# Quasicrystalline approximation for a donor band: limits and scaling

## Model

Donors of density $n$ carry one orthonormal 1s orbital each, at energy $e_0$. The model hopping is

$$h(r)=-V_0(1+r/a)e^{-r/a},\qquad V_0=\frac{e^2}{4\pi\varepsilon_0\varepsilon a}.$$

Set $z=E-e_0$ and $\tilde h(k)=\int h\,e^{i\mathbf k\cdot\mathbf r}d^3r$. In $zG_{ij}=\delta_{ij}+\sum_l h_{il}G_{lj}$, Lax's closure averages $G_{lj}$ without holding site $i$ fixed. With pair distribution $g$ this gives an undamped pole at

$$E(k)=e_0+n\int g\,h\,e^{i\mathbf k\cdot\mathbf r}d^3r.$$

The dimensionless parameters are $\nu=na^3$, $q=ka$ and, for correlated donors, $\beta=b/a$, where $b$ is a correlation length.

## Random donors, $g=1$

The transform gives

$$E(k)=e_0-\frac{W}{(1+q^2)^3},\qquad W=32\pi\nu V_0.$$

- Small $q$: $E\simeq e_0-W(1-3q^2)$.
- Large $q$: $E\simeq e_0-Wq^{-6}(1-3/q^2)$.

For the plane-wave state $N^{-1/2}\sum_i e^{i\mathbf k\cdot\mathbf R_i}|i\rangle$, the second moment about $e_0$ sums two-step paths. Paths ending on a different site give $n^2\tilde h^2$; returning paths give

$$\mu_2=n\int h^2d^3r=7\pi\nu V_0^2.$$

The exact variance is therefore $\mu_2$, while the undamped pole has zero variance. The missing width is $\sigma=\sqrt{\mu_2}$.

## Crossover in density

Since $W\propto\nu$ and $\sigma\propto\sqrt\nu$,

$$\frac{\sigma}{W}=\sqrt{\frac{\nu^*}{\nu}},\qquad \nu^*=\frac{7\pi}{(32\pi)^2}.$$

- $\nu<\nu^*$: the width exceeds the shift $|E(k)-e_0|$ at every $k$.
- $\nu>\nu^*$: the shift exceeds the width for $q<q_c=\sqrt{(\nu/\nu^*)^{1/6}-1}$.

## Restoring the width

For $g=1$, Roth's effective-medium approximation reads

$$G_k=\frac{1}{\Gamma-n\tilde h},\qquad \Gamma=z-n\int\frac{d^3k}{(2\pi)^3}\frac{\tilde h^2}{\Gamma-n\tilde h}.$$

At large $|z|$, $\Gamma\simeq z-\mu_2/z$. The $z^{-3}$ coefficient of $G_k$ is then $n^2\tilde h^2+\mu_2$, the exact second moment.

## Correlated donors

Site moments can also be assigned to the pole by integrating over $k$:

$$\frac1n\int\frac{d^3k}{(2\pi)^3}(E(k)-e_0)^2=n\int g^2h^2d^3r.$$

The exact site moment, $\langle\sum_j h_{ij}^2\rangle$, is $n\int g\,h^2d^3r$. The two agree at $g=1$, although the first moment then comes out as $h(0)=-V_0$ instead of zero.

Take the assumed form $g=1-e^{-r/b}$, and let $f$ be the ratio of the pole's second moment to the exact one.

- Small $\beta$: $g(1-g)$ is confined to $r\sim b$, where $h^2\simeq V_0^2$, so $f\simeq1-\beta^3$.
- Large $\beta$: $g\simeq r/b$ within the range of $h$, so $f\simeq27/(10\beta)$.

The ratio reaches one half at $\beta=$ 3.39.

## Numbers for a Si:P-like model

Inputs are $\varepsilon=$ 11.7 (300 K, compiled by the Ioffe Institute) and an assumed isotropic radius $a=$ 2 nm. They give $V_0=$ 61.5 meV. For $g=1$:

| $n$ (cm⁻³) | $W$ (meV) | $\sigma$ (meV) | $\sigma/W$ |
|---|---|---|---|
| 10¹⁷ | 4.95 | 8.16 | 1.65 |
| 10¹⁸ | 49.5 | 25.8 | 0.522 |
| 10¹⁹ | 495 | 81.6 | 0.165 |

The model's crossover density $\nu^*/a^3$ is 2.72 × 10¹⁷ cm⁻³, between the first two rows. In the second row, the shift exceeds the width up to $k=q_c/a=$ 0.246 nm⁻¹.

The ratio of shift to width, $|E(k)-e_0|/\sigma$, is plotted against $k$ for the three densities of the table, with $g=1$ and $a=$ 2 nm held fixed. At the lowest density it stays below 1 at every $k$. At the two higher densities it starts above 1 and falls through it, at the highest density only at $k=$ 0.454 nm⁻¹.

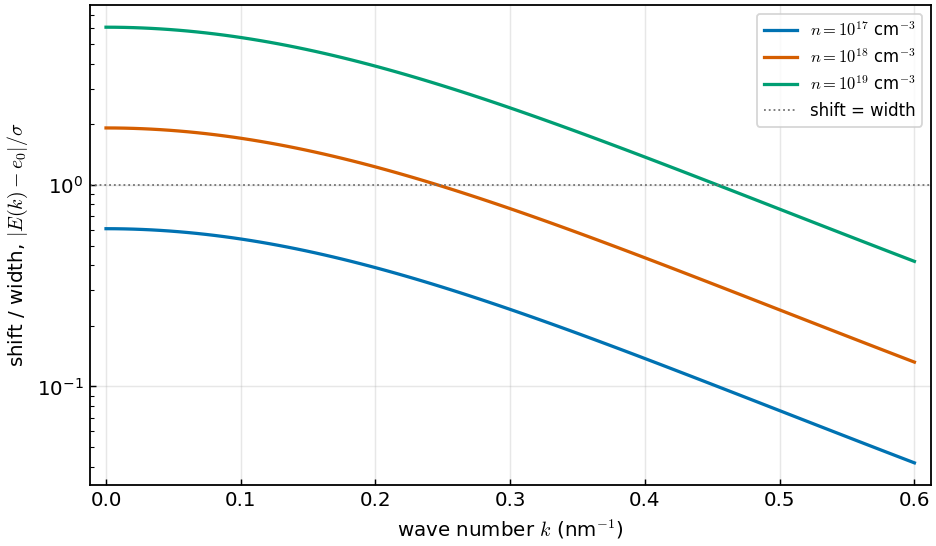

